\textbf{Student.} For nitrogen in tungsten the electronic loss in reduced units is $k\sqrt{\epsilon}$, and $k$ contains $M_1^{-3/2}$. If I replace $^{14}$N by $^{15}$N at the same energy, must the ion lose energy more slowly by nearly the $3/2$ power of the mass?

\textbf{Lecturer.} The sign is right, the power is not. To see why, we need to know what $k$ contains, so we derive it. Let $S_e$ be the electronic stopping cross section per target atom, so that the energy lost to electrons per unit path is $NS_e$, with $N$ the number density of target atoms. By loss we mean this electronic loss, counted as positive. Index 1 is the ion, index 2 the target atom, and $e^2$ stands for $q_e^2/4\pi\varepsilon_0$. The premise is the Lindhard--Scharff law with its factor $\xi_e=Z_1^{1/6}$ written in:
\begin{equation}
S_e=8\pi e^2a_0\,\frac{Z_1^{7/6}Z_2}{s^{3/2}}\,\frac{v}{v_0},\qquad s=Z_1^{2/3}+Z_2^{2/3},
\label{eq:ls}
\end{equation}
where $v_0=e^2/\hbar$ is the Bohr velocity. We use it for $v<v_0Z_1^{2/3}$ and for a path that meets the target atoms at random, without channelling.

\textbf{Student.} There is no $M_1^{-3/2}$ in that.

\textbf{Lecturer.} It comes from the units. The reduced energy and reduced path are
\begin{equation}
\epsilon=\frac{aM_2}{Z_1Z_2e^2(M_1+M_2)}\,E,\qquad
\rho=4\pi a^2N\frac{M_1M_2}{(M_1+M_2)^2}\,x,
\label{eq:units}
\end{equation}
with the screening length $a=b\,a_0/s^{1/2}$ and $b=(9\pi^2/128)^{1/3}$. Dividing the two scale factors turns $S_e$ into the reduced loss:
\begin{equation}
\left(\frac{d\epsilon}{d\rho}\right)_e=\frac{M_1+M_2}{4\pi aZ_1Z_2e^2M_1}\,S_e
=\frac{2Z_1^{1/6}}{b\,s}\,\frac{M_1+M_2}{M_1}\,\frac{v}{v_0}.
\label{eq:conv}
\end{equation}
Now express the velocity through $\epsilon$. From $E=M_1v^2/2$ and $m_ev_0^2=e^2/a_0$,
\begin{equation}
\frac{v}{v_0}=\left[\frac{2m_eZ_1Z_2\,s^{1/2}(M_1+M_2)}{b\,M_1M_2}\right]^{1/2}\sqrt{\epsilon}.
\label{eq:v}
\end{equation}

\textbf{Student.} So one factor $1/M_1$ comes from the reduced units, and another $M_1^{-1/2}$ from the velocity.

\textbf{Lecturer.} Yes. Insert \eqref{eq:v} into \eqref{eq:conv}. The numerical factor is $(2/b)^{3/2}=32/(3\pi)$, because $b^{3/2}=3\pi/(8\sqrt2)$. With masses in amu,
\begin{equation}
\left(\frac{d\epsilon}{d\rho}\right)_e=k\sqrt{\epsilon},\qquad
k=C\,\frac{Z_1^{2/3}Z_2^{1/2}(M_1+M_2)^{3/2}}{\left(Z_1^{2/3}+Z_2^{2/3}\right)^{3/4}M_1^{3/2}M_2^{1/2}},
\label{eq:k}
\end{equation}
\begin{equation}
C=\frac{32}{3\pi}\sqrt{\frac{m_e}{1\ \mathrm{amu}}}=0.0795.
\label{eq:C}
\end{equation}

\textbf{Student.} Give me a starting point before we change anything.

\textbf{Lecturer.} Take $^{14}$N with $Z_1=7$, $M_1=14.003$ amu and $E=50$ keV, and tungsten with $Z_2=74$ and the mean mass $M_2=183.84$ amu. Then $k=0.989$, $\epsilon=0.633$, and the reduced loss is $k\sqrt{\epsilon}=0.787$. Undoing the units with \eqref{eq:conv} gives $S_e=530$ eV\,\AA$^2$. The ion moves at $0.379\,v_0$, below the bound $3.66\,v_0$.

\medskip
\textbf{Change 1: raise the energy from 50 to 200 keV}

\textbf{Student.} More energy, more speed, so $k$ goes up.

\textbf{Lecturer.} Look for $E$ in \eqref{eq:k}.

\textbf{Student.} It isn't there. Then $k$ stays, and the loss grows through $\sqrt{\epsilon}$. Four times the energy means twice the loss.

\textbf{Lecturer.} That is the prediction. In numbers, the reduced loss goes from 0.787 to 1.57, and $S_e$ from 530 to 1060 eV\,\AA$^2$. Both double, because the conversion factor in \eqref{eq:conv} contains no energy. The speed is now $0.759\,v_0$, still below the bound.

\medskip
\textbf{Change 2: replace $^{14}$N by $^{15}$N at 50 keV}

\textbf{Lecturer.} Back to your first question. What does \eqref{eq:k} say about the sign?

\textbf{Student.} $M_1$ stands in the numerator as part of $M_1+M_2$, and in the denominator alone. The sum is mostly tungsten, so the denominator wins and $k$ falls.

\textbf{Lecturer.} The logarithmic slope makes that precise:
\begin{equation}
\frac{\partial\ln k}{\partial\ln M_1}=\frac32\,\frac{M_1}{M_1+M_2}-\frac32=-\frac32\,\frac{M_2}{M_1+M_2}.
\label{eq:slope1}
\end{equation}
It is negative for any pair of masses. Here it equals $-1.39$. Holding that slope fixed while the mass goes to 15.000 amu predicts a fall of $k$ by 9.14\,\%. The full formula \eqref{eq:k} gives 9.12\,\%.

\textbf{Student.} Then the ion loses that much less energy per tungsten atom it passes.

\textbf{Lecturer.} Check it with \eqref{eq:ls}. At fixed energy, how does the velocity depend on mass?

\textbf{Student.} As $M_1^{-1/2}$. And \eqref{eq:ls} has no other mass in it. So $S_e$ should fall by the square root of the mass ratio, which is a smaller drop. The two statements contradict each other.

\textbf{Lecturer.} They describe different quantities. When $M_1$ changes, the units in \eqref{eq:units} change too. At fixed $E$ the reduced energy varies as $1/(M_1+M_2)$, so
\begin{equation}
k\sqrt{\epsilon}\ \propto\ \frac{M_1+M_2}{M_1^{3/2}},\qquad
S_e\ \propto\ \frac{M_1}{M_1+M_2}\,k\sqrt{\epsilon}\ \propto\ M_1^{-1/2}.
\label{eq:m1}
\end{equation}
The calculation gives a fall of 9.35\,\% for the reduced loss and 3.38\,\% for $S_e$. The second number is the change in energy lost per atom met.

\textbf{Student.} So a ratio of two values of $k$ is not a ratio of stopping cross sections.

\textbf{Lecturer.} Not when the masses differ. You have to carry the conversion factor along.

\medskip
\textbf{Change 3: replace nitrogen by oxygen at 50 keV}

\textbf{Lecturer.} Now use $^{16}$O, with $Z_1=8$ and $M_1=15.995$ amu. Changing the species moves the charge and the mass together. Predict $k$ first.

\textbf{Student.} The charge pushes $k$ up through $Z_1^{2/3}$, slightly reduced by the sum in the denominator. The mass pushes it down. I need the slopes to decide.

\textbf{Lecturer.} The missing one is
\begin{equation}
\frac{\partial\ln k}{\partial\ln Z_1}=\frac23-\frac12\,\frac{Z_1^{2/3}}{s},
\label{eq:slopez}
\end{equation}
which is 0.581 here, against $-1.39$ for the mass.

\textbf{Student.} Charge and mass rise by factors of 1.14 and 1.14, nearly the same. The mass has the steeper slope, so $k$ falls. With both slopes held fixed I get a fall of 10.2\,\%.

\textbf{Lecturer.} The full formula gives 10.2\,\%. And the energy lost per target atom?

\textbf{Student.} After the last change I won't read it from $k$. From \eqref{eq:ls} at fixed energy,
\begin{equation}
\frac{\partial\ln S_e}{\partial\ln Z_1}=\frac76-\frac{Z_1^{2/3}}{s},\qquad
\frac{\partial\ln S_e}{\partial\ln M_1}=-\frac12 .
\label{eq:slopeS}
\end{equation}
The first is 0.995, larger than one half. So charge beats mass and $S_e$ rises. But $k$ fell! Can both be right?

\textbf{Lecturer.} Both are right. Your fixed slopes predict a rise of $S_e$ by 6.86\,\%, and the full law gives 6.77\,\%. Meanwhile the reduced loss $k\sqrt{\epsilon}$ falls by 16.7\,\%. The factor that converts it back to $S_e$ is proportional to $aZ_1M_1/(M_1+M_2)$, and it grows by 28.2\,\%. That growth outweighs the fall.

\textbf{Student.} So even the sign can turn.

\textbf{Lecturer.} As this pair of ions shows.

How can one replacement lower $k$ and yet raise $S_e$? The plot separates charge from mass: it shows the ratios to the $^{14}$N values for an ion with $Z_1=8$ held fixed and its mass varied, at 50 keV in tungsten of mean mass 183.84 amu. At the left edge, where almost only the charge has changed, both $k$ and $S_e$ lie above the $^{14}$N values; with growing mass $k$ falls faster, so that at the mass of $^{16}$O it is already below its $^{14}$N value while $S_e$ is still above.

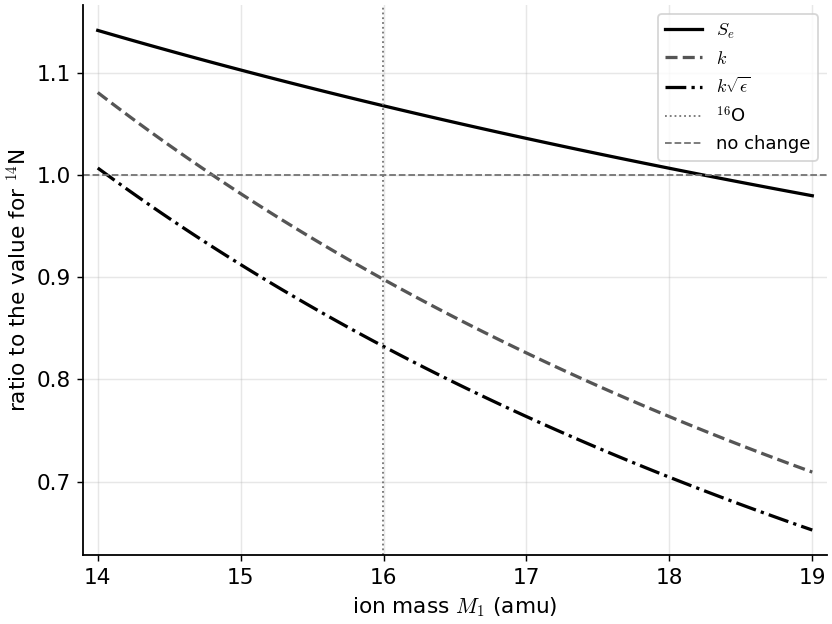

\medskip
\textbf{Change 4: use a target of pure $^{186}$W}

\textbf{Lecturer.} Return to $^{14}$N at 50 keV. Replace the mean tungsten mass by 185.954 amu.

\textbf{Student.} $S_e$ counts only the loss to electrons, and a neutron or two in the target nucleus changes no charge. So $S_e$ must stay. Then $k$ must stay as well.

\textbf{Lecturer.} The first part follows from \eqref{eq:ls}, where $M_2$ does not appear. Test the second part on \eqref{eq:k}.

\textbf{Student.} There $M_2$ enters as $(M_1+M_2)^{3/2}/M_2^{1/2}$. The slope is
\begin{equation}
\frac{\partial\ln k}{\partial\ln M_2}=\frac32\,\frac{M_2}{M_1+M_2}-\frac12=\frac{2M_2-M_1}{2(M_1+M_2)} .
\label{eq:slope2}
\end{equation}
It is positive when $M_2>M_1/2$, which holds for nitrogen in tungsten. So $k$ rises.

\textbf{Lecturer.} The slope is 0.894. Held fixed, it predicts a rise of 1.03\,\%, and the full formula gives 1.03\,\%. Now show that $S_e$ survives this.

\textbf{Student.} At fixed $E$, $\sqrt{\epsilon}$ varies as $[M_2/(M_1+M_2)]^{1/2}$. Multiplied by $k$, that leaves $k\sqrt{\epsilon}\propto M_1+M_2$. The conversion back to $S_e$ divides by $M_1+M_2$, and the target mass cancels.

\textbf{Lecturer.} So $k$ rises, $k\sqrt{\epsilon}$ rises by 1.07\,\%, and $S_e$ does not move.

\medskip
\textbf{Change 5: warm the target from 293 to 313 K}

\textbf{Student.} Neither \eqref{eq:ls} nor \eqref{eq:k} contains temperature. Nothing happens.

\textbf{Lecturer.} Nothing happens to $k$ or $S_e$ within this law. But you may want the loss per nanometre, which is $NS_e$.

\textbf{Student.} Warm tungsten expands, so $N$ falls and the loss per nanometre falls.

\textbf{Lecturer.} Its linear expansion coefficient is $\alpha_L=4.5$ ppm/K at 293 K (compiled value, Kaye and Laby Online, NPL). Take it as constant over the interval $\Delta T$. A cubic crystal expands equally along its three axes, and the number of atoms is conserved, so
\begin{equation}
\frac{N(T+\Delta T)}{N(T)}=(1+\alpha_L\Delta T)^{-3}\approx1-3\alpha_L\Delta T .
\label{eq:exp}
\end{equation}
The linear form predicts a fall of 0.0270\,\%, and the full ratio gives 0.026995\,\%.

\textbf{Student.} Why doesn't the reduced loss notice?

\textbf{Lecturer.} Because $\rho$ contains the product $Nx$, the number of atoms per area along the path. A thinner medium lengthens $x$ for the same $\rho$, and $d\epsilon/d\rho$ is unchanged.

\medskip
\textbf{Change 6: implant N$_2^+$ instead of N$^+$ at the same total energy}

\textbf{Student.} That is easy. I put $2M_1$ and $2Z_1$ into \eqref{eq:k}.

\textbf{Lecturer.} Does either nucleus in the molecule have the charge number $2Z_1$?

\textbf{Student.} No. There are two nitrogen nuclei, each with its own charge.

\textbf{Lecturer.} So we need a premise about the molecule. Let it part at the surface into two atoms with equal velocities, which then lose energy independently. What follows?

\textbf{Student.} Each atom is ordinary nitrogen, so $k$ is the old one. Each carries half the energy, so its loss falls by $1/\sqrt2$. But two atoms lose energy at once, and the sum is larger than for the single ion:
\begin{equation}
2S_e(E/2)=\sqrt2\,S_e(E).
\label{eq:n2}
\end{equation}

\textbf{Lecturer.} In numbers, each atom has $S_e=375$ eV\,\AA$^2$ on entry. The pair together has 750 eV\,\AA$^2$, against 530 eV\,\AA$^2$ for the single ion.

\textbf{Student.} Let me collect the results as ratios to the starting point, per atom in the last row.

\begin{center}
\begin{tabular}{lccc}
Change & $k$ & $k\sqrt{\epsilon}$ & $S_e$\\ \hline
Energy times 4 & 1 & 2 & 2\\
$^{14}$N to $^{15}$N & 0.909 & 0.907 & 0.966\\
$^{14}$N to $^{16}$O & 0.898 & 0.833 & 1.07\\
W to $^{186}$W & 1.010 & 1.011 & 1\\
Warmer target & 1 & 1 & 1\\
N$^+$ to N$_2^+$ & 1 & $1/\sqrt2$ & $1/\sqrt2$
\end{tabular}
\end{center}

\textbf{Lecturer.} Read the columns against each other. With all charges and masses fixed, $k\sqrt{\epsilon}$ and $S_e$ change by the same factor. When a mass or an ion charge changes, first compute $k\sqrt{\epsilon}$ with the new $\epsilon$, then convert with \eqref{eq:conv}. For the loss per length, multiply by $N$ at the end.